# Overlay spike from a particle under a clamped wafer

A particle of height $w_0$ under a wafer of thickness $h$, clamped by a pressure $p$, lifts a disc of radius $a=(64Dw_0/p)^{1/4}$. It shifts the top surface sideways by at most 0.918 $h w_0/a$. Here $D$ is the bending stiffness. I build this up in seven problems and end with a 1 µm particle under a 775 µm silicon wafer.

**Conventions.** The distance from the particle is $r$, and $\xi=r/a$. The height $z$ is measured upward from the wafer's mid-plane, and $w(r)$ is the upward deflection. A prime means $d/dr$. A positive radial shift points away from the particle.

**Premises.**

- The wafer is a uniform thin plate, flat when free. Straight normals stay straight, unstretched and perpendicular to the mid-plane. I keep first order in $w_0$.
- The chuck is rigid, flat and frictionless. The net downward load per area is $p$, the same over the lifted disc as elsewhere.
- The particle is a rigid point support that exerts no sideways force. Its height under load is $w_0$.
- The lifted disc does not reach the wafer edge.

## Problem 1. From slope to overlay error

**Find the sideways shift of the top surface for a given $w(r)$, and the overlay error it leaves after the wafer is released.**

**Solution.** To first order, bending and in-plane stretching decouple in a plate that is symmetric about its mid-plane. No in-plane load acts, so the mid-plane does not move sideways. A normal at $r$ tilts by the slope $w'(r)$, which carries a point at height $z$ sideways by $-z\,w'(r)$. At the top surface, $z=h/2$, this gives

$$u(r)=-\frac h2\,w'(r).$$

The wafer descends away from the particle, so $w'<0$ and $u>0$: the top surface opens outward.

Now suppose that an earlier layer was printed with the wafer flat, and that the new layer is printed with the particle present. The exposure places each feature at its nominal position, without local correction and with light at normal incidence. A feature aimed at radius $r$ lands on the material point whose flat-state radius is $r-u(r)$, to first order. After elastic release it sits there, while its partner in the earlier layer sits at $r$. The overlay error, new minus old, is therefore

$$\Delta(r)=-u(r).$$

The error vectors point toward the particle, and their length is the surface shift.

## Problem 2. The stiffness of a (001) silicon plate

**A (001) plate of a cubic crystal is stiffer in some directions than in others. Find the one stiffness $D$ that governs deflections depending on $r$ alone.**

**Solution.** Let axes 1 and 2 lie along the in-plane cube edges. The faces of a thin plate carry no normal stress to leading order, so $C_{12}(\varepsilon_1+\varepsilon_2)+C_{11}\varepsilon_3=0$. Eliminating $\varepsilon_3$ leaves the plane-stress constants

$$Q_{11}=C_{11}-\frac{C_{12}^2}{C_{11}},\qquad Q_{12}=C_{12}-\frac{C_{12}^2}{C_{11}},$$

while the in-plane shear constant stays $C_{44}$. The strains are $z$ times the curvatures $\kappa_1,\kappa_2,\kappa_{12}$. With $\int z^2dz=h^3/12$, the bending energy per area is

$$\frac{h^3}{24}\left[Q_{11}(\kappa_1^2+\kappa_2^2)+2Q_{12}\kappa_1\kappa_2+4C_{44}\kappa_{12}^2\right].$$

A deflection $w(r)$ has the principal curvatures $\kappa_r=-w''$ and $\kappa_t=-w'/r$. At azimuth $\theta$ these give

$$\kappa_1=\kappa_r\cos^2\theta+\kappa_t\sin^2\theta,\quad \kappa_2=\kappa_r\sin^2\theta+\kappa_t\cos^2\theta,\quad \kappa_{12}=(\kappa_r-\kappa_t)\sin\theta\cos\theta.$$

I average over $\theta$ with $\langle\cos^4\theta\rangle=\langle\sin^4\theta\rangle=3/8$ and $\langle\sin^2\theta\cos^2\theta\rangle=1/8$. The bracket becomes

$$M(\kappa_r^2+\kappa_t^2)+2N\kappa_r\kappa_t,$$

$$M=\frac{3Q_{11}+Q_{12}+2C_{44}}{4},\qquad N=Q_{11}+Q_{12}-M.$$

The product term integrates to nothing over the lifted disc:

$$\int_0^a\kappa_r\kappa_t\,r\,dr=\int_0^a w''w'\,dr=\tfrac12\left[w'^2\right]_0^a=0,$$

because the slope vanishes at the centre by smoothness and at the edge, where the wafer joins its flat part. I may therefore replace $\kappa_r^2+\kappa_t^2$ by $(\kappa_r+\kappa_t)^2=(\nabla^2w)^2$. The total bending energy is

$$U=\pi D\int_0^a(\nabla^2w)^2\,r\,dr,\qquad D=\frac{Mh^3}{12}.$$

For an elastically isotropic plate $2C_{44}=C_{11}-C_{12}=Q_{11}-Q_{12}$. Then $M=Q_{11}$, and $D$ is the isotropic plate stiffness. For the cubic plate, I add the premise that the deflection depends on $r$ alone. What follows is the lowest-energy shape within that class.

## Problem 3. The shape for a prescribed lift-off radius

**Hold the lift-off radius at some value $a$. Find the deflection of lowest energy and its potential energy.**

**Solution.** The potential energy includes the work done against the load:

$$\Pi=\pi D\int_0^a(\nabla^2w)^2\,r\,dr+2\pi p\int_0^a w\,r\,dr.$$

Making it stationary gives $D\nabla^4w=-p$ for $0<r<a$. Since $\nabla^4r^4=64$, a particular solution is $-pr^4/(64D)$. The radial solutions of $\nabla^4w=0$ are $1$, $r^2$, $\ln r$ and $r^2\ln r$. The term $\ln r$ drops out because the height at the particle is finite.

I write $k=pa^4/(64D)$, which is a length, and impose $w(0)=w_0$, $w(a)=0$ and $w'(a)=0$. With

$$w=w_0+\beta\xi^2+\alpha\xi^2\ln\xi-k\xi^4,$$

the two edge conditions read $w_0+\beta-k=0$ and $2\beta+\alpha-4k=0$. Hence $\beta=k-w_0$, $\alpha=2(w_0+k)$, and

$$w=w_0-(w_0-k)\xi^2+2(w_0+k)\xi^2\ln\xi-k\xi^4.$$

The energy is convex in $w$, so this stationary shape is its minimum at fixed $a$. Inserting it and integrating gives

$$\Pi(a)=\frac{8\pi D}{a^2}\left(w_0^2+2w_0k-\frac{k^2}{3}\right).$$

The curvature just inside the edge will decide the next problem:

$$w''(a)=\frac{2\beta+3\alpha-12k}{a^2}=\frac{4(w_0-k)}{a^2}.$$

## Problem 4. The radius the wafer chooses

**The chuck can push but it cannot be penetrated. Determine $a$.**

**Solution.** In $\Pi(a)$ the length $k$ grows as $a^4$. Differentiating with this in mind gives

$$\frac{d\Pi}{da}=-\frac{16\pi D}{a^3}(w_0-k)^2.$$

As long as $k<w_0$, the energy falls when the disc grows, so the wafer keeps peeling off. The derivative stays negative for $k>w_0$ too, so energy alone does not stop the peeling. The chuck does. When $k>w_0$, the edge has $w=w'=0$ and $w''<0$, so the wafer would lie below the chuck surface just inside the edge. The largest permitted disc has $k=w_0$, that is

$$\boxed{a=\left(\frac{64Dw_0}{p}\right)^{1/4}}$$

and the deflection becomes

$$w=w_0\left(1-\xi^4+4\xi^2\ln\xi\right).$$

I still have to check that this shape clears the chuck everywhere inside. Its slope is

$$w'=-\frac{4w_0}{a}\,\xi\,\varphi(\xi),\qquad \varphi=\xi^2-1-2\ln\xi.$$

Here $\varphi(1)=0$ and $d\varphi/d\xi=2\xi-2/\xi<0$ on $0<\xi<1$, so $\varphi>0$ there. The deflection falls steadily from $w_0$ to zero and stays positive inside the disc. At the edge, slope and curvature both vanish, so the bending moment passes continuously into the flat part.

## Problem 5. Who carries the load

**Find the force on the particle and the reaction of the chuck at the rim of the lifted disc.**

**Solution.** With the particle force $F$ included, the plate equation is $D\nabla^4w=-p+F\delta^2(\mathbf r)$. Integrating it over a disc of radius $r$ gives

$$2\pi rD\,\frac{d}{dr}\nabla^2w=F-\pi r^2p.$$

From the shape found above, $\nabla^2w=(16w_0/a^2)(\ln\xi+1-\xi^2)$. The left side is then

$$\frac{32\pi Dw_0}{a^2}\,(1-2\xi^2).$$

Letting $r\to0$ and using $Dw_0=pa^4/64$, I get

$$F=\frac{32\pi Dw_0}{a^2}=\frac{\pi a^2p}{2}.$$

The particle carries half of the load on the lifted disc. The flat part outside transmits no shear force, so the chuck carries the other half along the rim, as an upward line force

$$\frac{\pi a^2p/2}{2\pi a}=\frac{pa}{4}.$$

It is a push, as one-sided contact demands.

The energy gives the same force by another route. At $k=w_0$ the potential energy is $\Pi=64\pi Dw_0^2/(3a^2)$. Since $a^2\propto w_0^{1/2}$, this grows as $w_0^{3/2}$, and

$$\frac{d\Pi}{dw_0}=\frac32\,\frac{\Pi}{w_0}=\frac{32\pi Dw_0}{a^2}=F.$$

## Problem 6. The peak shift and its scaling

**Find the largest surface shift, where it occurs, and how it depends on particle height, pressure and wafer thickness.**

**Solution.** Combining $u=-(h/2)w'$ with the slope of the lifted disc gives

$$u(\xi)=\frac{hw_0}{a}\,2\xi\left(\xi^2-1-2\ln\xi\right).$$

It vanishes at the particle and at the rim and is positive between them. Setting $du/d\xi=0$ gives $3\xi^2-3-2\ln\xi=0$. With $y=\xi^2$ this is

$$\ln y=3y-3.$$

The function $\ln y-3y+3$ is concave, so it has at most two zeros. One is $y=1$, the rim. The other is $y_m=$ 0.0595, so the peak lies at $r_m=\sqrt{y_m}\,a$, with $\sqrt{y_m}=$ 0.244. Replacing the logarithm by $3y_m-3$ leaves

$$u_m=c\,\frac{hw_0}{a},\qquad c=4\sqrt{y_m}\,(1-y_m),$$

with $c=$ 0.918.

Now I insert $a$ and $D=Mh^3/12$:

$$\boxed{u_m=c\,h\left(\frac{p}{64D}\right)^{1/4}w_0^{3/4}=c\left(\frac{3p}{16M}\right)^{1/4}h^{1/4}\,w_0^{3/4}}$$

The lifted disc widens as $w_0^{1/4}$, which takes one quarter from the exponent of $w_0$. Doubling the particle height multiplies the spike by 1.68. A thicker wafer has a longer lever arm $h/2$ but also a wider and gentler bump. What remains of the two effects is $h^{1/4}$.

If the exposure field contains the whole peak ring, a shift of the field cannot reduce the peak error. At two opposite points on the circle $r=r_m$, the error vectors are $+u_m$ and $-u_m$ along the line joining them. After a translation whose component along that line is $t$, the components are $u_m+t$ and $-u_m+t$, and the larger magnitude is $u_m+|t|$.

## Problem 7. A particle on the vacuum chuck

**A (001) silicon wafer of thickness 775 µm lies on a vacuum chuck with a particle of loaded height 1 µm beneath it. Take an assumed net clamping pressure of 80 kPa. Find the lifted radius, the overlay spike and the force on the particle. Then, for a local overlay tolerance of 10 nm, find the outer radius of the spoiled zone and the tallest acceptable particle.**

**Solution.** The compiled elastic constants of silicon (Oses 2018, temperature not stated) are $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa. They give the following chain.

| Quantity | Value |
|---|---|
| $Q_{11}$ | 141 GPa |
| $Q_{12}$ | 39.3 GPa |
| $M$ | 155 GPa |
| $D=Mh^3/12$ | 6.02 N m |
| $a=(64Dw_0/p)^{1/4}$ | 8.33 mm |
| $r_m=\sqrt{y_m}\,a$ | 2.03 mm |
| $u_m=c\,hw_0/a$ | 85.4 nm |
| $F=\pi a^2p/2$ | 8.72 N |

A particle 1 µm high thus produces an overlay spike of **85.4 nm**, on a ring 2.03 mm from the particle. The lifted disc has a radius of 10.8 wafer thicknesses. These numbers belong to the model with the assumed pressure. Since $u_m\propto p^{1/4}$, halving that pressure would multiply the spike by 0.841.

The profile across the lifted disc follows from $w(\xi)$ and $u(\xi)$:

| $r/a$ | $r$ (mm) | Lift $w$ (nm) | Outward shift $u$ (nm) |
|---|---|---|---|
| 1/4 | 2.08 | 650 | 85.3 |
| 1/2 | 4.17 | 244 | 59.2 |
| 3/4 | 6.25 | 36.3 | 19.2 |
| 1 | 8.33 | 0 | 0 |

**Spoiled zone.** Beyond the peak the shift falls steadily to zero at the rim. It crosses the tolerance where

$$2\xi\left(\xi^2-1-2\ln\xi\right)=\frac{a\,u_{\rm tol}}{hw_0}.$$

The root outside the peak is $\xi=$ 0.825, that is $r=$ 6.88 mm. Overlay is out of tolerance from the peak ring out to this radius.

The outer radius of the spoiled zone is where the falling shift crosses the tolerance, as the plot of $u(r)$ shows for the 1 µm particle under the 775 µm wafer at 80 kPa. The shift climbs steeply to its peak close to the particle, then falls slowly and meets the 10 nm line at 6.88 mm, well before the rim of the lifted disc at 8.33 mm.

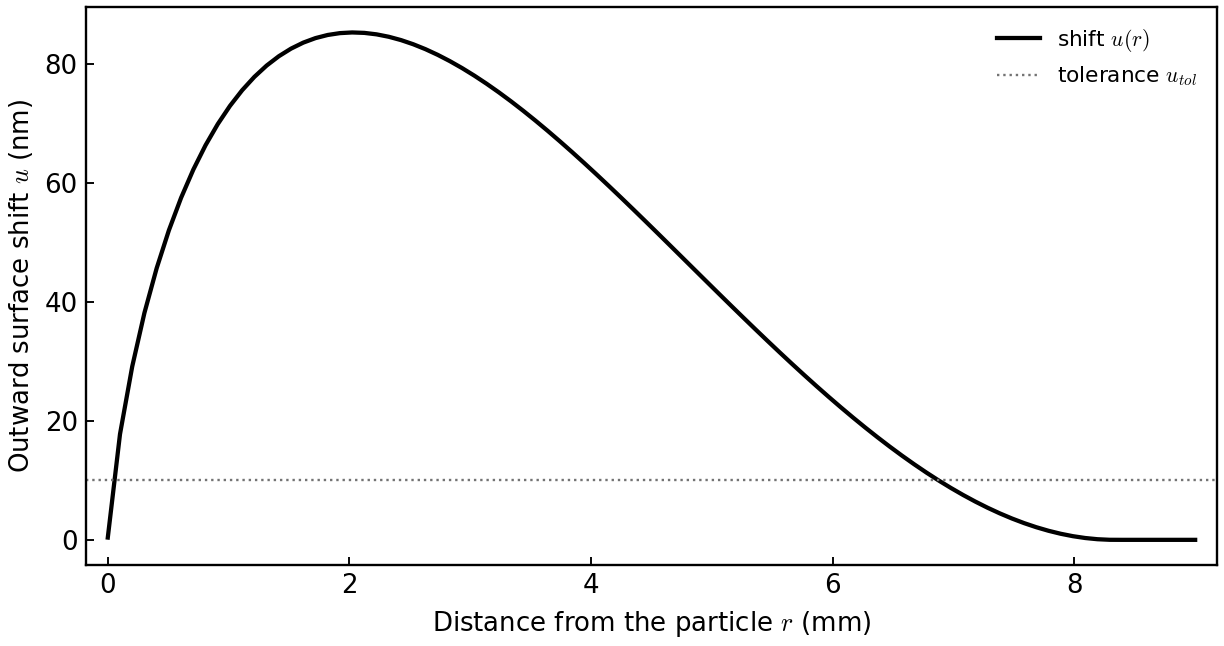

**Tallest acceptable particle.** Inverting $u_m\propto w_0^{3/4}$ at fixed pressure and thickness gives

$$w_{\rm max}=w_0\left(\frac{u_{\rm tol}}{u_m}\right)^{4/3}.$$

This is 57.3 nm. The lifted radius for that particle is 4.08 mm, or 5.26 wafer thicknesses. The inverse exponent $4/3$ makes the height limit tighten faster than the tolerance: halving $u_{\rm tol}$ multiplies the permitted height by 0.397.